# How fast does a divacancy dissociate?

**Student:** I have a coefficient for two vacancies meeting, and I need one for a divacancy falling apart. Meeting depends on diffusion and breaking depends on a bond. Why should one fix the other?

**Lecturer:** Because at equilibrium the two processes must balance, and statistical mechanics gives the equilibrium populations. We need the pairing rate first.

Our conventions are these. $C_V$ and $C_2$ are the numbers of isolated vacancies and of divacancies per volume. $D_V$ is the diffusion coefficient of one vacancy, and $\beta=1/(k_BT)$. The binding energy $E_b>0$ is the energy of two isolated vacancies minus that of the divacancy. The rate equation is

$$\frac{dC_2}{dt}=k_pC_V^2-k_dC_2 .$$

## Problem 1: The pairing coefficient

*Vacancies are dilute, diffuse isotropically and exert no force on each other beyond a separation $R$. Every two that reach $R$ form a divacancy. Find $k_p$ for a stationary concentration profile.*

**Lecturer:** Sit on one vacancy and watch the others. The mean square separation of two independent walkers grows as $6D_Vt+6D_Vt=6(2D_V)t$, so the relative diffusion coefficient is $2D_V$. The concentration $c(r)$ around the tagged vacancy obeys

$$\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0,\qquad c(R)=0,\qquad c(\infty)=C_V ,$$

with the solution $c=C_V(1-R/r)$. The inward current is

$$J=4\pi r^2\,(2D_V)\,\frac{dc}{dr}=8\pi RD_VC_V .$$

**Student:** Then I multiply by $C_V$ and get $k_p=8\pi RD_V$.

**Lecturer:** That product counts each meeting twice, since either partner could be the tagged one. The number of pairing events per volume and time is $\tfrac12C_VJ$, so

$$k_p=4\pi RD_V .$$

**Student:** But my equation for the loss of vacancies contains $8\pi RD_V$.

**Lecturer:** It agrees with this. Each event removes two isolated vacancies, so pairing contributes $-2k_pC_V^2=-8\pi RD_VC_V^2$ to $dC_V/dt$.

## Problem 2: The equilibrium populations

*A crystal has $N_s$ sites per volume, each with $z$ nearest neighbours. A divacancy is a pair of vacant nearest-neighbour sites. All sites are equivalent, and so are all bonds. Vibrational and spin factors are set to one. Find $C_V^2/C_2$ at equilibrium in the dilute limit.*

**Student:** A vacancy has $z$ places for its partner, so there are $zN_s$ possible divacancies per volume.

**Lecturer:** Name the two sites A and B. You have counted "A with B" and "B with A" as two defects, but they are the same one. The density of distinct positions is $zN_s/2$, the density of nearest-neighbour bonds.

Let $\mu$ be the chemical potential of a vacancy and $E_1$ the energy of an isolated one. A divacancy contains two vacancies and has the energy $2E_1-E_b$. In the dilute limit each population is the number of positions times the Boltzmann weight:

$$C_V=N_s\,e^{\beta(\mu-E_1)},\qquad C_2=\frac{zN_s}{2}\,e^{\beta(2\mu-2E_1+E_b)} .$$

In the ratio $C_V^2/C_2$ both $\mu$ and $E_1$ cancel:

$$\frac{C_V^2}{C_2}=\frac{2N_s}{z}\,e^{-\beta E_b}.$$

**Student:** An implanted crystal holds far more vacancies than thermal equilibrium allows. Doesn't that spoil the ratio?

**Lecturer:** The excess changes $\mu$, and $\mu$ has dropped out. The ratio requires equilibrium between isolated vacancies and pairs. It does not require the total number of vacancies to be the thermal one.

## Problem 3: The dissociation rate

*Combine the two results to find $k_d$. A divacancy counts as dissociated when its partners have separated for good, so that any later meeting is a new pairing event.*

**Lecturer:** Detailed balance sets the pairing and dissociation rates equal at equilibrium, $k_pC_V^2=k_dC_2$. Hence

$$k_d=k_p\frac{C_V^2}{C_2}=4\pi RD_V\cdot\frac{2N_s}{z}\,e^{-\beta E_b},$$

$$\boxed{k_d=8\pi RD_V\,\frac{N_s}{z}\,e^{-E_b/(k_BT)}}$$

**Student:** You used equilibrium to find $k_d$, and now you want to use it during an anneal, where there is no such equilibrium.

**Lecturer:** In the dilute limit a divacancy breaks up without influence from other defects. Its rate then depends on the temperature of the surrounding lattice and not on $C_V$ or $C_2$. The value found at equilibrium therefore carries over to other concentrations, provided the lattice itself is thermalised at $T$.

## Problem 4: A count without the factors of two

**Student:** One factor of two came from counting meetings and another from counting bonds. They happen to cancel, and that makes me suspicious.

**Lecturer:** Then test the result where neither is needed.

*Put two vacancies in a periodic crystal of $M$ sites. Find $k_d$ from the probabilities of the bound and free states, and let $M\to\infty$.*

**Lecturer:** There are $zM/2$ bound placements and $M(M-1)/2-zM/2=M(M-1-z)/2$ free ones. With the Boltzmann factor for binding, the probabilities obey

$$\frac{P_{\text{free}}}{P_{\text{bound}}}=\frac{M-1-z}{z}\,e^{-\beta E_b}.$$

The volume is $M/N_s$. For large $M$, the tagged vacancy sees its one partner at a mean concentration $N_s/M$, so the free pair meets at the rate $8\pi RD_VN_s/M$.

**Student:** Where is the half from Problem 1?

**Lecturer:** There is one pair here, and we follow that pair. We don't sum over tagged vacancies, so no meeting is counted twice. Balance between the two states gives

$$k_d=\lim_{M\to\infty}\frac{8\pi RD_VN_s}{M}\,\frac{M-1-z}{z}\,e^{-\beta E_b}=8\pi RD_V\frac{N_s}{z}\,e^{-\beta E_b},$$

the same result as before.

## Problem 5: What a mean binding energy means in an alloy

**Student:** In a silicon-germanium alloy the bonds aren't equivalent. Can I just insert the mean of $E_b$?

**Lecturer:** Let's calculate what that does in a model.

*Take a diamond lattice, $z=4$, with a fixed random arrangement of Si and Ge. Each atom next to a divacancy is Ge with probability $x$, independently of the others, and each such Ge atom lowers the binding energy by $\delta$. The quantities $E_1$, $D_V$ and $R$ are the same everywhere. Find the mean binding energy and the dissociation rate averaged over the equilibrium population of divacancies.*

**Lecturer:** Each vacant site has three neighbours besides the other vacancy, and the two sites share none of them. A divacancy thus has six neighbouring atoms. With $n$ Ge atoms among them, $E_b(n)=E_0-n\delta$. The mean of $n$ is $6x$, so the mean over all bonds is

$$\bar E_b=E_0-6x\delta .$$

The equilibrium population contains the mean of the exponential instead. For six independent neighbours it factorises:

$$\left\langle e^{\beta E_b}\right\rangle=e^{\beta E_0}\left(1-x+x\,e^{-\beta\delta}\right)^6 .$$

This average replaces $e^{\beta E_b}$ in $C_2$. Balance of the total rates, $k_pC_V^2=\bar k_dC_2$, then gives

$$\bar k_d=g\,k_d(\bar E_b),\qquad g=\frac{e^{\beta\bar E_b}}{\left\langle e^{\beta E_b}\right\rangle}=\left(\frac{e^{-x\beta\delta}}{1-x+x\,e^{-\beta\delta}}\right)^6 .$$

**Student:** Strong and weak bonds are spread around the mean. Why don't their effects cancel?

**Lecturer:** The exponential is convex, so Jensen's inequality gives $\langle e^{\beta E_b}\rangle\ge e^{\beta\bar E_b}$ and hence $g\le1$. The equilibrium population favours the strongly bound pairs, and these dissociate more slowly.

## Problem 6: Relaxed Si$_{0.8}$Ge$_{0.2}$

*Model relaxed Si$_{0.8}$Ge$_{0.2}$, with $x=0.2$, as an unstrained cubic diamond lattice at 650 K. The assumed parameters are:*

| Assumed parameter | Value |
|---|---|
| Lattice parameter $a$ | 0.55 nm |
| Capture radius $R$ | 0.5 nm |
| Diffusion prefactor $D_0$ | 0.001 cm$^2$/s |
| Migration energy $E_m$ | 0.4 eV |
| Mean binding energy $\bar E_b$ | 1.5 eV |
| Lowering per Ge neighbour $\delta$ | 0.05 eV |

*Find the dissociation rate for the mean binding energy, the fraction of divacancies left after 60 s, and the effect of the energy spread. For the fraction, let every freed vacancy be removed before it can pair again.*

**Lecturer:** The cubic cell holds eight sites, so

$$N_s=\frac{8}{a^3}=4.81 × 10²²\ \text{cm}^{-3}.$$

The vacancy diffusion coefficient is

$$D_V=D_0e^{-E_m/(k_BT)}=7.92 × 10⁻⁷\ \text{cm}^2/\text{s}.$$

With $z=4$ and the mean binding energy,

$$k_d(\bar E_b)=2\pi RD_VN_s\,e^{-\bar E_b/(k_BT)}=0.0280\ \text{s}^{-1}.$$

The mean lifetime is $1/k_d=35.7$ s. Without renewed pairing $dC_2/dt=-k_dC_2$, so the fraction left after the anneal is

$$e^{-k_dt}=0.186.$$

**Student:** You call $E_b$ the energy that holds the pair together. If I plot $\ln k_d$ against $1/(k_BT)$, do I read off $\bar E_b$?

**Lecturer:** No. The diffusion coefficient brings in its own barrier. With $R$, $N_s$, $D_0$ and both energies independent of temperature, the negative slope is

$$\bar E_b+E_m=1.90\ \text{eV}.$$

**Student:** And the spread of binding energies?

**Lecturer:** Problem 5 gives $g=0.728$. The rate averaged over the equilibrium population is therefore

$$\bar k_d=g\,k_d(\bar E_b)=0.0204\ \text{s}^{-1}.$$

In this model, inserting the mean binding energy overstates the population-averaged rate by the factor $1/g=1.37$. These values follow from the assumed parameters and belong to the model alloy.

The dip in $g$ between pure Si and pure Ge deepens as $\delta$ grows. The curves give $g=\bar k_d/k_d(\bar E_b)$ against the Ge fraction $x$ for three values of $\delta$, with the temperature held at 650 K. The vertical line marks our alloy, $x=0.2$.

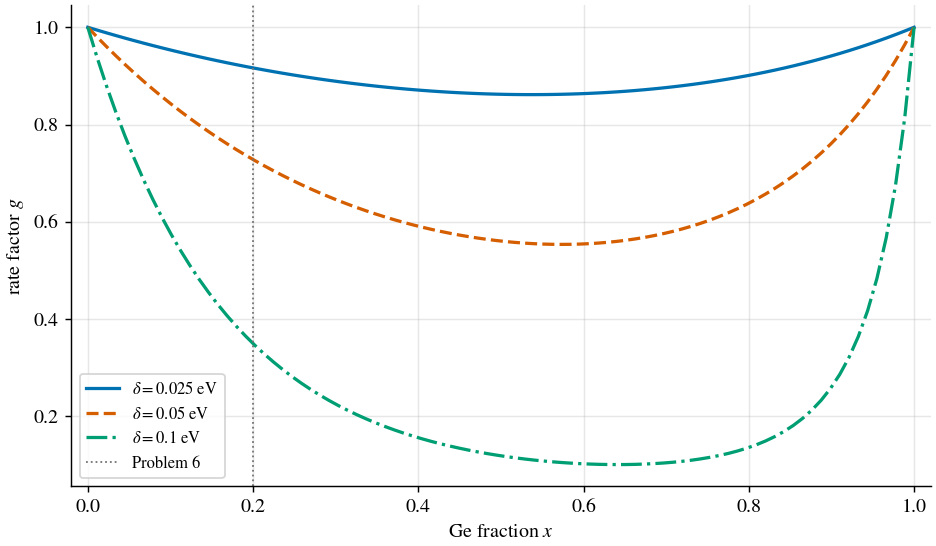

